# Apparent tunnelling rates behind a slow charge detector

A quantum point contact (QPC) monitors a GaAs dot whose charge $n$ switches between 0 and 1. The true rates are $a$ for $0\to1$ and $b$ for $1\to0$, both constant in time. The detector output is a second two-state variable $m$. Whenever $m\neq n$, the detector copies the charge at rate $D$; while $m=n$, it does not switch. The quantities sought are the apparent rates $a^*$ and $b^*$, defined as the inverse mean dwell times of the record in $m=0$ and $m=1$.

The QPC bandwidth is $B=$ 40 kHz. The model assumes $D=2\pi B$, so that the mean lag $1/D$ equals the time constant of a first-order low-pass filter with corner frequency $B$. This gives $D=$ 251 ms⁻¹. The tunnelling rates are assumed to be $a=$ 60 ms⁻¹ and $b=$ 20 ms⁻¹. All numerical results below therefore belong to this model dot.

## Equations for one recorded dwell

The record enters $m=0$ when the detector copies $n=0$. Each dwell in $m=0$ thus starts with $n=0$. Let $p(t)$ and $q(t)$ be the probabilities that the dwell is still running at time $t$ with $n=0$ and $n=1$ respectively:

$$
\dot p=-ap+bq,\qquad \dot q=ap-(b+D)q,\qquad p(0)=1,\quad q(0)=0 .
$$

The probability that the dwell has lasted at least until $t$ is $W=p+q$. Adding the two equations gives $\dot W=-Dq$.

## A wrong attempt

**The answer reached in this section is wrong.**

**Step 1.** Solutions proportional to $e^{-\lambda t}$ require

$$
(a-\lambda)(b+D-\lambda)-ab=\lambda^2-S\lambda+aD=0,\qquad S=a+b+D .
$$

The roots are

$$
\lambda_{1,2}=\frac{S\mp\sqrt{S^2-4aD}}{2}.
$$

Since $S^2-4aD=(a-D)^2+b^2+2b(a+D)>0$, they are real and distinct. Their sum $S$ and product $aD$ are positive, so both roots are positive, with $\lambda_1<\lambda_2$.

**Step 2.** At long times the slower term dominates, and $W\propto e^{-\lambda_1t}$.

**Step 3.** The charge has exponential dwell times, so the recorded dwell times are exponential too. An exponential has one decay constant, which is its inverse mean. Hence

$$
a^*=\lambda_1=\frac{S-\sqrt{S^2-4aD}}{2}\qquad\text{(wrong)}.
$$

**Step 4.** Exchanging $a$ and $b$ gives the result for $m=1$:

$$
b^*=\mu_1=\frac{S-\sqrt{S^2-4bD}}{2}\qquad\text{(wrong)}.
$$

For the model dot, these formulas give $a^*=$ 54.5 ms⁻¹ and $b^*=$ 15.9 ms⁻¹, with a ratio of 3.42.

## The symptom: the occupations disagree

Let $P_{nm}$ be the stationary probability of charge $n$ and record $m$. The record enters $m=1$ at the total rate $DP_{10}$ and leaves it at $DP_{01}$. In the stationary state these rates are equal, so $P_{10}=P_{01}$. Therefore

$$
P(m=1)=P_{11}+P_{01}=P_{11}+P_{10}=P(n=1)=\frac{a}{a+b}.
$$

The record spends the same fraction of time in state 1 as the charge does. Over a long record, this fraction is also the mean dwell in $m=1$ divided by the sum of the two mean dwells:

$$
\frac{1/b^*}{1/a^*+1/b^*}=\frac{a^*}{a^*+b^*}.
$$

Equating the two expressions gives $a^*/b^*=a/b$. For the model dot the ratio must be 3, whereas the attempt gives 3.42. The attempted rates cannot both be inverse mean dwell times.

## The faulty line

The fault is in Step 3. Exponential charge dwells do not make the recorded dwells exponential. At the start of a recorded dwell,

$$
\dot W(0)=-Dq(0)=0,
$$

whereas an exponential with rate $a^*$ would have $\dot W(0)=-a^*\neq0$. A recorded dwell cannot end until the charge has switched and the detector has copied the new state.

The conditions $W(0)=1$ and $\dot W(0)=0$ fix the full solution:

$$
W(t)=\frac{\lambda_2e^{-\lambda_1t}-\lambda_1e^{-\lambda_2t}}{\lambda_2-\lambda_1}.
$$

The dwell-time density is

$$
-\dot W(t)=\frac{\lambda_1\lambda_2}{\lambda_2-\lambda_1}\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right).
$$

This is the density of a sum of two independent exponential times with rates $\lambda_1$ and $\lambda_2$. Step 3 keeps the mean of the first time and drops that of the second.

The full density of dwells in $m=0$ starts at zero and rises to a maximum before it decays, whereas the exponential of Step 3 is largest at $t=0$. Both densities are plotted against the dwell time for the model dot, with $a=$ 60 ms⁻¹, $b=$ 20 ms⁻¹ and $D=$ 251 ms⁻¹ held fixed.

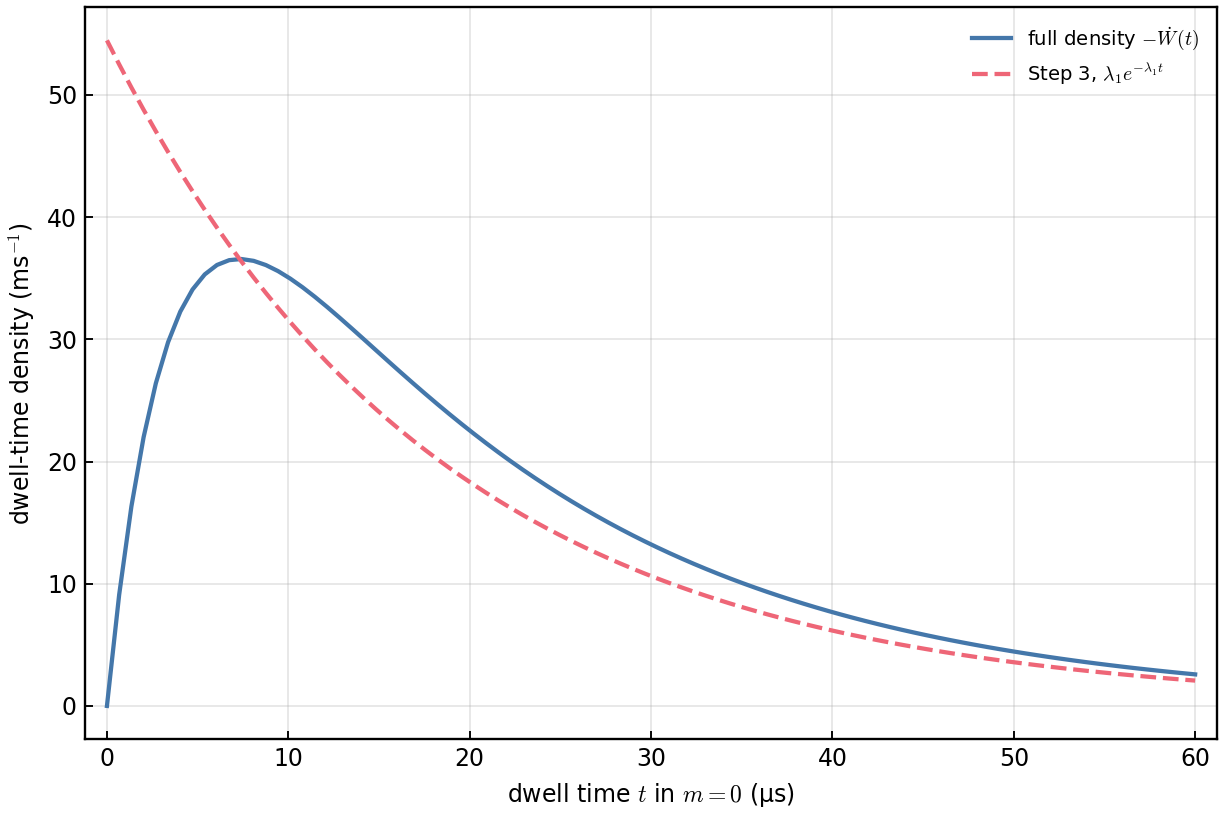

## The mended derivation

The mean dwell is $\tau_0=\int_0^\infty W\,dt$. Define $X=\int_0^\infty p\,dt$ and $Y=\int_0^\infty q\,dt$, and integrate the two rate equations from zero to infinity. Both probabilities vanish at infinity, so

$$
-1=-aX+bY,\qquad 0=aX-(b+D)Y .
$$

Adding these equations gives $Y=1/D$. The second then gives $X=(b+D)/(aD)$. Hence

$$
\tau_0=X+Y=\frac{a+b+D}{aD}.
$$

Exchanging $a$ and $b$ gives the mean dwell in $m=1$. The apparent rates are

$$
\boxed{a^*=\frac{aD}{a+b+D},\qquad b^*=\frac{bD}{a+b+D}}
$$

Their ratio is $a/b$, as the occupation argument requires. The two-exponential form agrees, because $1/\lambda_1+1/\lambda_2=S/(aD)$.

## Size of the error

From $a^*=\lambda_1\lambda_2/(\lambda_1+\lambda_2)$, the wrong result exceeds the right one by the relative amount

$$
\frac{\lambda_1}{a^*}-1=\frac{\lambda_1}{\lambda_2}.
$$

For the model dot at the stated bandwidth:

| Quantity | Wrong: slow decay constant | Right: inverse mean dwell | Excess |
|---|---:|---:|---:|
| $a^*$ (ms⁻¹) | 54.5 | 45.5 | 19.7 % |
| $b^*$ (ms⁻¹) | 15.9 | 15.2 | 5.05 % |
| $a^*/b^*$ | 3.42 | 3 | 13.9 % |

The error grows when the true rates are recovered. Since $a^*+b^*=(a+b)D/S$, the boxed formulas invert to

$$
a=\frac{a^*D}{D-a^*-b^*},\qquad b=\frac{b^*D}{D-a^*-b^*}.
$$

Inverse mean dwells return the assumed true rates. If the slow decay constants are inserted instead, the inversion returns 75.7 ms⁻¹ for $a$, an excess of 26.1 %, and 22.1 ms⁻¹ for $b$, an excess of 10.7 %.

The correct mean does not repair an exponential dwell-time model. Consider dwells in $m=0$ shorter than $1/D=$ 3.98 µs. An exponential with the correct $a^*$ assigns them a fraction of 16.6 %. The full $W(t)$ gives 7.90 %.

The spread of the dwell times provides a check on the record itself. The variances of the two independent times add, so the standard deviation $\sigma_0$ of dwells in $m=0$ obeys

$$
\frac{\sigma_0}{\tau_0}=\sqrt{1-\frac{2aD}{S^2}}.
$$

This is 0.852 for the model dot, while an exponential distribution has the value 1. To obtain the true rates, average the dwell times in each recorded state, take the inverses as $a^*$ and $b^*$, and apply the inversion above.